\section{Minimum oxide thickness for released hydrogen}

\subsection{Premises and conventions}

Two equal wafers of thickness $h$ are bonded along the plane $z=0$, except on a disk of radius $a$ whose faces touch without adhering. The bonding reaction releases $n$ hydrogen molecules per unit of bonded area. The oxides on both sides of the interface have the total thickness $t$. The following premises are used.

\begin{enumerate}
\item Hydrogen is stored as molecules in the oxide and as an ideal gas in the disk. None enters the silicon or leaves the stack, and the disk contains no other gas.
\item At temperature $T$ the oxide is in equilibrium with hydrogen at pressure $p$ and holds $Sp$ molecules per unit volume (Henry's law). The pressure is uniform over the area $A$ that supplies one disk.
\item Each wafer, its oxide included, is a linear elastic, isotropic layer with Lam\'e constants $\lambda,\mu$ and unbounded lateral extent. The outside pressure is $p_0$.
\item The bonded edge stays in place as long as the energy release rate $G$ is below the bond energy $W$, both taken per unit area of interface (Griffith's criterion).
\end{enumerate}

``Opening a void'' means that the bonded edge advances. The faces of the existing disk already part elastically when $p>p_0$. Write $\Delta p=p-p_0$, and let $\Delta p_c$ be the excess pressure at which $G=W$.

\subsection{Gas balance}

For $p\le p_0$ the faces are pressed together and the disk has no volume. For $p>p_0$ linear elasticity gives a volume $V=C\,\Delta p$ with $C>0$. Conservation of molecules reads
\begin{equation}
n=S\,p\,t+\frac{p\,V(p)}{k_BT\,A}.
\label{eq:balance}
\end{equation}
The right side rises strictly with $p$. The solution therefore lies below $p_c=p_0+\Delta p_c$ if and only if the right side, taken at $p_c$, exceeds $n$. With $V_c=C\,\Delta p_c$ this is
\begin{equation}
t>t_A=\frac{n}{S\,(p_0+\Delta p_c)}-\frac{V_c}{S\,k_BT\,A}.
\label{eq:tA}
\end{equation}
Since $V_c>0$, the first term alone is sufficient for every $A$, and it is the minimum for an isolated disk, $A\to\infty$:
\begin{equation}
t_{\min}=\frac{n}{S\,(p_0+\Delta p_c)} .
\label{eq:tmin}
\end{equation}
It remains to find $\Delta p_c$ and $V_c$.

\subsection{Elastic response of one wafer}

A uniform pressure $p_0$ on all surfaces and on the bond plane opens nothing. Subtracting it leaves the pressure $\Delta p$ on the disk faces and a traction-free outer surface. By mirror symmetry the upper wafer, $0<z<h$, has no shear stress on $z=0$ and no normal displacement there for $r>a$.

For one radial wavenumber $k$ let
\begin{equation}
\sigma_{zz}=-k^2f(z)J_0(kr),\qquad \sigma_{rz}=k f'(z)J_1(kr),
\end{equation}
which satisfies axial equilibrium. With displacements $u_z=w_k(z)J_0(kr)$ and $u_r=v_k(z)J_1(kr)$, Hooke's law for $\sigma_{zz}$ and radial equilibrium give
\begin{align}
(\lambda+2\mu)w_k'+\lambda k v_k&=-k^2f,\\
\lambda w_k'+(\lambda+2\mu)k v_k&=f''.
\end{align}
Define
\begin{equation}
\bar E=\frac{4\mu(\lambda+\mu)}{\lambda+2\mu},\qquad
\beta=\frac{\lambda}{\lambda+2\mu},\qquad \frac{\bar E}{\mu}=2+2\beta .
\end{equation}
Solving the pair yields
\begin{equation}
w_k'=-\frac{k^2f+\beta f''}{\bar E},\qquad
k v_k=\frac{f''+\beta k^2f}{\bar E}.
\end{equation}
Hooke's law for the shear stress, $\mu(v_k'-k w_k)=k f'$, then gives
\begin{equation}
w_k=\frac{f'''+\beta k^2f'}{\bar E k^2}-\frac{f'}{\mu}.
\label{eq:wk}
\end{equation}
Differentiating (\ref{eq:wk}) and equating the result with the earlier $w_k'$ leaves $f''''-2k^2f''+k^4f=0$.

Put $x=k(h-z)$ and $q=kh$. The free outer surface requires $f=f'=0$ at $x=0$, and the absence of shear on $z=0$ requires $f'=0$ at $x=q$. Up to a factor,
\begin{equation}
f=q\sinh q\;x\sinh x+(\sinh q+q\cosh q)(\sinh x-x\cosh x).
\end{equation}
At $x=q$ this gives $f=\sinh^2q-q^2$ and $d^3f/dx^3=-2(q+\sinh q\cosh q)$. Because $d/dz=-k\,d/dx$, equation (\ref{eq:wk}) becomes $w_k(0)=2k(q+\sinh q\cosh q)/\bar E$. The pressure amplitude on $z=0$ is thus
\begin{equation}
k^2f=\frac{\bar E}{2}\,k\,M(kh)\,w_k(0),\qquad
M(q)=\frac{\sinh^2q-q^2}{q+\sinh q\cosh q}.
\label{eq:M}
\end{equation}

\subsection{Integral equation for the disk}

Write the displacement of the upper face as $w(r)=\int_0^\infty \mathcal A(k)J_0(kr)\,dk$, with
\begin{equation}
\mathcal A(k)=\int_0^a\chi(s)\sin(ks)\,ds,\qquad \chi(0)=0 .
\end{equation}
The integral $\int_0^\infty J_0(kr)\sin(ks)\,dk$ equals $(s^2-r^2)^{-1/2}$ for $s>r$ and zero for $s<r$. Hence $w=0$ for $r>a$, as required, and
\begin{equation}
w(r)=\int_r^a\frac{\chi(s)\,ds}{\sqrt{s^2-r^2}}\qquad(r<a).
\label{eq:w}
\end{equation}
On the disk, (\ref{eq:M}) demands $\int_0^\infty kM\mathcal A J_0(kr)\,dk=2\Delta p/\bar E$. Split $M=1-(1-M)$. Integrate $k\mathcal A$ by parts and use that $\int_0^\infty J_0(kr)\cos(ks)\,dk$ equals $(r^2-s^2)^{-1/2}$ for $s<r$ and zero for $s>r$. This gives
\begin{equation}
\int_0^r\frac{\chi'(s)\,ds}{\sqrt{r^2-s^2}}
=\frac{2\Delta p}{\bar E}+\int_0^\infty k(1-M)\mathcal A(k)J_0(kr)\,dk .
\end{equation}
Since
\begin{equation}
J_0(kr)=\frac2\pi\int_0^r\frac{\cos(ks)\,ds}{\sqrt{r^2-s^2}},
\end{equation}
both sides are Abel transforms. Equating the transformed functions and integrating from $0$ to $s$ gives
\begin{equation}
\chi(s)-\int_0^aN(s,s')\chi(s')\,ds'=\gamma s,\qquad \gamma=\frac{4\Delta p}{\pi\bar E},
\label{eq:fred}
\end{equation}
\begin{equation}
N(s,s')=\frac2\pi\int_0^\infty[1-M(kh)]\sin(ks)\sin(ks')\,dk .
\end{equation}
By Parseval's theorem the quadratic form of the left side is $(2/\pi)\int_0^\infty M\mathcal A^2dk$. It is positive for $\chi\ne0$ because $\sinh q>q$, so the solution is unique.

With $s=ax$, $\epsilon=a/h$ and $\chi=\gamma a\,\varphi(x)$, the function $\varphi$ depends on $x$ and $\epsilon$ alone. Let
\begin{equation}
\Phi(\epsilon)=\varphi(1),\qquad v(\epsilon)=3\int_0^1x\varphi(x)\,dx .
\end{equation}
Integrating (\ref{eq:w}) over the disk and counting both wafers gives
\begin{equation}
V=4\pi\int_0^a s\,\chi(s)\,ds=\frac{16a^3\Delta p}{3\bar E}\,v(\epsilon).
\label{eq:V}
\end{equation}

\subsection{Energy release rate and result}

Opening the disk to volume $V$ takes the work $p_0V+V^2/(2C)$, which is stored in the wafers and the outside atmosphere. At fixed $V$ the gas does no work while the disk area $\Sigma=\pi a^2$ grows, so
\begin{equation}
G=-\left.\frac{\partial}{\partial\Sigma}\frac{V^2}{2C}\right|_V
=\frac{\Delta p^2}{2}\frac{dC}{d\Sigma}
=\frac{\Delta p}{4\pi a}\left.\frac{\partial V}{\partial a}\right|_{\Delta p}.
\label{eq:G}
\end{equation}
To find $\partial V/\partial a$, let $\psi=\partial\chi/\partial a$ at fixed $s$. Differentiating (\ref{eq:fred}) gives $\psi-\int_0^a N\psi\,ds'=N(s,a)\chi(a)$. The symmetry of $N$ then yields
\begin{align}
\gamma\int_0^a s\,\psi\,ds
&=\int_0^a\chi(s)N(s,a)\chi(a)\,ds
=\chi(a)\,[\chi(a)-\gamma a],\\
\frac{d}{da}\int_0^as\,\chi\,ds&=a\chi(a)+\int_0^as\,\psi\,ds=\frac{\chi(a)^2}{\gamma}.
\label{eq:da}
\end{align}
Inserting (\ref{eq:da}) and (\ref{eq:V}) into (\ref{eq:G}) gives
\begin{equation}
G=\frac{4a\,\Delta p^2}{\pi\bar E}\,\Phi(\epsilon)^2,\qquad
\Delta p_c=\frac{1}{\Phi(a/h)}\sqrt{\frac{\pi\bar EW}{4a}} .
\label{eq:pc}
\end{equation}
The minimum oxide thickness for an isolated disk is therefore
\begin{equation}
\boxed{\,t_{\min}=\frac{n}{S}\left[p_0+\frac{1}{\Phi(a/h)}\sqrt{\frac{\pi\bar EW}{4a}}\,\right]^{-1}}
\label{eq:main}
\end{equation}
A finite supply area lowers the requirement to (\ref{eq:tA}), with $V_c$ from (\ref{eq:V}) at $\Delta p=\Delta p_c$.

\subsection{Thin-plate form}

For $kh\to0$, $M\to(kh)^3/6$, and the response in (\ref{eq:M}) becomes $Bk^4$ with the bending rigidity $B=\bar Eh^3/12$. Under the premises $a\gg h$ and a clamped edge, each wafer obeys $B\nabla^4w=\Delta p$ with $w=w'=0$ at $r=a$. Then
\begin{equation}
w=\frac{\Delta p\,(a^2-r^2)^2}{64B},\qquad V=\frac{\pi a^6\Delta p}{96B},\qquad
G=\frac{a^4\Delta p^2}{64B},
\end{equation}
where $V$ counts both wafers and $G$ follows from (\ref{eq:G}). Setting $G=W$ gives
\begin{equation}
\Delta p_c=\frac{8\sqrt{BW}}{a^2},\qquad
t_{\min}=\frac{n}{S\,(p_0+8\sqrt{BW}/a^2)}\qquad(a\gg h).
\label{eq:plate}
\end{equation}

\subsection{Evaluation of $\Phi$ and $v$}

Expand $\varphi(x)=\sum_j c_jP_{2j+1}(x)$ in odd Legendre polynomials, for which
\begin{equation}
\int_0^1P_{2j+1}(x)\sin(\kappa x)\,dx=(-1)^j\sqrt{\frac{\pi}{2\kappa}}\,J_{2j+3/2}(\kappa).
\end{equation}
Projecting (\ref{eq:fred}) on $P_{2i+1}$ over $0<x<1$ gives the linear system
\begin{equation}
\sum_j\left[\frac{\delta_{ij}}{4i+3}-N_{ij}\right]c_j=\frac{\delta_{i0}}{3},
\end{equation}
\begin{equation}
N_{ij}=(-1)^{i+j}\int_0^\infty[1-M(q)]\,J_{2i+3/2}(\epsilon q)\,J_{2j+3/2}(\epsilon q)\,\frac{dq}{q}.
\end{equation}
Then $\Phi=\sum_jc_j$ and $v=c_0$.

\subsection{Numerical illustration}

Take two silicon wafers of thickness 775~$\mu$m at 300~$^\circ$C, with an unbonded disk of diameter 1~mm and an outside pressure of 100~kPa. The disk radius is 0.500~mm and $\epsilon=$ 0.645. This ratio does not meet the premise $a\gg h$, so (\ref{eq:main}) is used.

The compiled elastic constants of silicon are $C_{11}=$ 165.64~GPa, $C_{12}=$ 63.94~GPa and $C_{44}=$ 79.51~GPa (Oses 2018, temperature not stated). The model uses them at the bonding temperature and replaces the crystal by its isotropic Voigt average,
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},
\end{equation}
which gives $\bar E=$ 174~GPa. The remaining parameters are assumed: a bond energy $W=$ 1~J\,m$^{-2}$, a released amount $n=$ 10~molecules per nm$^2$, a solubility $S=$ 6~molecules per $\mu$m$^3$ and Pa, and a supply area $A=$ 10~cm$^2$. The thicknesses below are therefore results of the model.

Four terms of the expansion give $\Phi=$ 1.15 and $v=$ 1.17. The fourth term changes $\Phi$ by less than one part in a thousand. Equation (\ref{eq:pc}) yields $\Delta p_c=$ 14.4~MPa, and (\ref{eq:main}) yields
\begin{center}
$t_{\min}=$ 115~nm
\end{center}
of total oxide. For the assumed supply area, (\ref{eq:tA}) lowers this to 114~nm.

The thin-plate form (\ref{eq:plate}) would give an excess pressure 5.77 times as large and a thickness of 20.0~nm. That oxide is too thin in this geometry, because it lies below $t_A$. Keeping the disk faces from parting even elastically requires $p\le p_0$, hence $t\ge n/(Sp_0)=$ 16.7~$\mu$m.

The plot below shows $t_{\min}$ for an isolated disk against the bond energy, from (\ref{eq:main}) and from the thin-plate form (\ref{eq:plate}), with the disk diameter held at 1~mm, the wafer thickness at 775~$\mu$m and $p_0$, $n$, $S$ and $\bar E$ at the values above. A weaker bond needs a thicker oxide, and the curve steepens toward low $W$. The thin-plate form lies well below the full result over the whole range.

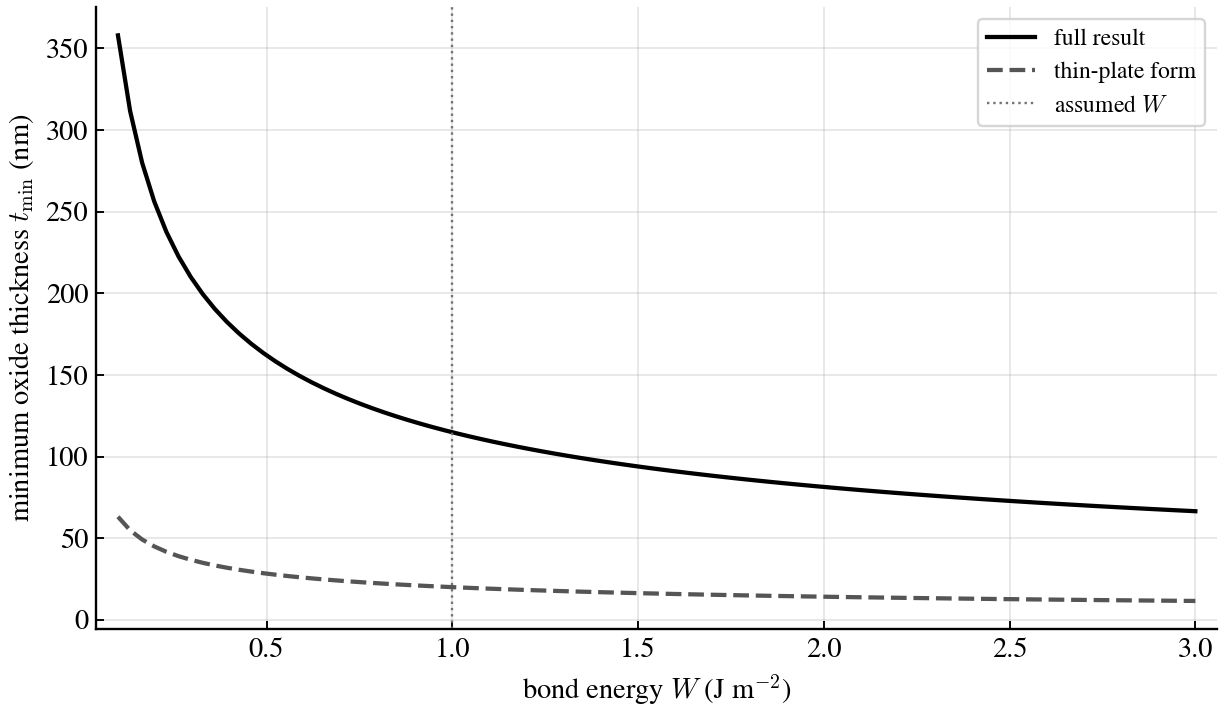

